Two mixed planes at Ge/GaAs(001): comments on charge, dipole and inference

1. What is known, and what is sought

Number the (001) planes j = 0, 1, 2, … from Ge into GaAs. Plane 0 is Ge(1−x)Ga(x), plane 1 is Ge(1−y)As(y), and full Ga and As planes then alternate, starting with Ga at j = 2. The fractions x and y are unknown.

The following potentials are made for the exercise, as a calculation of this interface might yield them. They are averaged over two plane spacings and measured from the flat level in Ge:

j = 4: 114 mV
j = 8: 160 mV
j = 12: 213 mV

Each has an independent standard error of 3 mV. The step found at an abrupt (110) interface has been subtracted. There each plane holds equally many Ga and As atoms, so it adds no charge or dipole in the counting below. The short-range step left over is assumed equal for both orientations.

2. Where the plane charges come from

Give each bond two electrons and assign one to each end. Four bonds bring −4e to every atom, with e > 0. The core charges +4e for Ge, +3e for Ga and +5e for As leave 0, −e and +e. Averaged over a plane, the charges per site are −x, +y, −1, +1, −1, … in units of e.

Assume no free carriers and zero field in Ge; charge beyond the far side of GaAs supplies this boundary condition. Let both crystals share an assumed cubic lattice constant a = 0.565 nm. The plane spacing is d = a/4 and the area per site is A = a²/2. One unit of enclosed charge changes the potential between neighbouring planes by

u = ed/(εε₀A) = e/(2εε₀a).

The model uses the bulk GaAs value ε = 12.87 (300 K, compiled value, Rakita 2019) throughout j ≥ 0. The permittivity of Ge drops out because its field is zero. Hence u = 1.24 V.

3. Why zero net charge is not enough

For j ≥ 1 the enclosed charge between planes j and j+1 is y − x for odd j and y − x − 1 for even j. Its mean is

s = y − x − 1/2.

Start from φ₀ = 0, so φ₁ = ux, and add the steps −u times the enclosed charge:

φⱼ = u[y − 3/4 − js − (−1)ʲ/4], j ≥ 1.

The last term belongs to a triangular wave of period 2d with zero mean. Averaging over 2d, with the whole window at j ≥ 1, removes it:

Φ(j) = u[y − 3/4 − js], j ≥ 2.

A field-free GaAs side needs s = 0. A vanishing step then needs y = 3/4, which gives x = 1/4. The planes are therefore Ge(3/4)Ga(1/4), then Ge(1/4)As(3/4), then full Ga. Exchanging Ga and As everywhere reverses all charges and leaves both zeros intact.

A single Ge(1/2)As(1/2) plane before full Ga has x = 0 and y = 1/2. It gives s = 0 but a step −u/4 = −0.311 V. A Ge(1/2)Ga(1/2) plane before full As has x = 1/2 and y = 1, and its step is +u/4.

4. Reading the composition backwards

Fit the readings by Φ = c + bj. For three equally weighted points at j = 4, 8, 12, least squares gives

b = (Φ₁₂ − Φ₄)/8, c = M − 8b,

where M is the mean reading. Comparison with Φ(j) yields

s = −b/u, y = 3/4 + c/u, x = 1/4 + (b + c)/u.

Thus b = 12.4 mV per plane and c = 63.3 mV, so

x = 0.3108 ± 0.0033
y = 0.8009 ± 0.0037
s = -0.00995 ± 0.00043

The residual charge density is se/A, or −6.23 × 10¹² e/cm².

As a check on linearity, Φ₄ − 2Φ₈ + Φ₁₂ is 7 mV, below its standard error √6 σ = 7.35 mV.

5. How the errors travel

With reading error σ, the independent quantities M and b have variances σ²/3 and σ²/32. Since c = M − 8b and b + c = M − 7b,

var(y) = (7/3)(σ/u)²
var(x) = (179/96)(σ/u)²
cov(x,y) = (25/12)(σ/u)²
var(s) = (1/32)(σ/u)².

The positive covariance makes the charge imbalance better determined than either fraction. A common offset δ in the readings shifts x and y equally by δ/u and leaves s unchanged.

An error in ε acts differently: x − 1/4 and y − 3/4 are both proportional to ε. An assumed 5 percent increase in ε raises x by 0.0030 and y by 0.0025.

6. What must change

To cancel both terms, replace Ga by Ge on 0.061 of the sites in plane 0, and As by Ge on 0.051 of those in plane 1. Adjusting y alone to x + 1/2 would remove the field but leave a step u(x − 1/4) = 75.7 mV.

The averaged potential Φ(j) is plotted against plane number for the fitted composition and for the two corrections, with a = 0.565 nm and ε = 12.87 held fixed. The readings follow a line that rises into GaAs. Adjusting y alone makes the line flat but leaves it above the Ge level, while adjusting both planes brings it to zero.

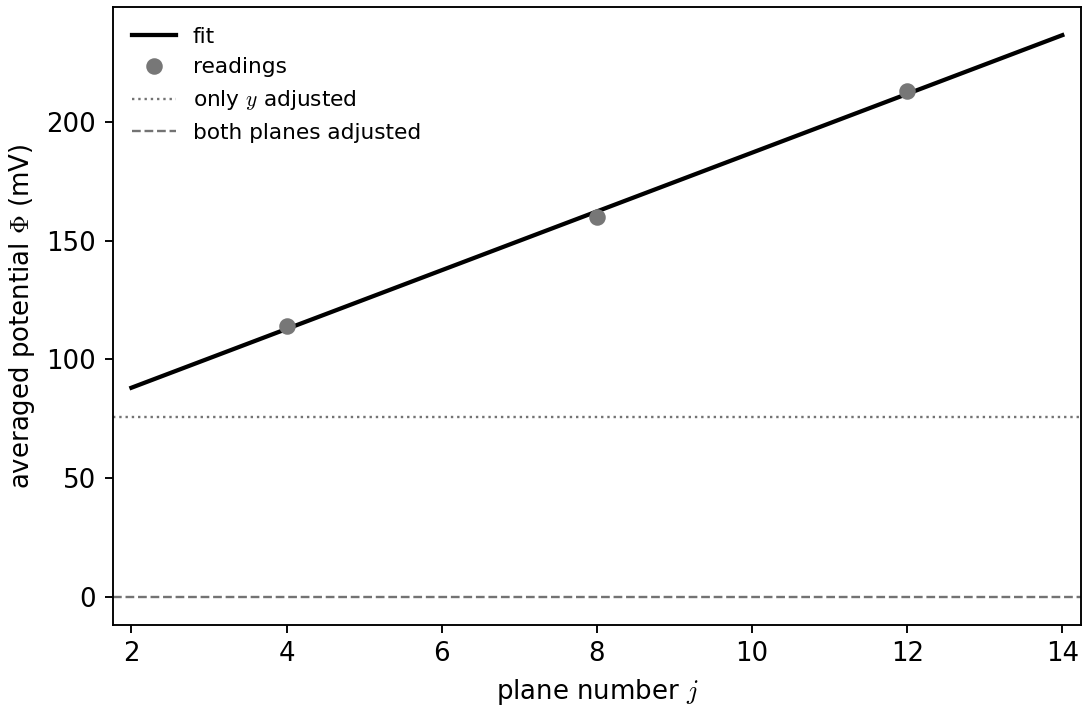

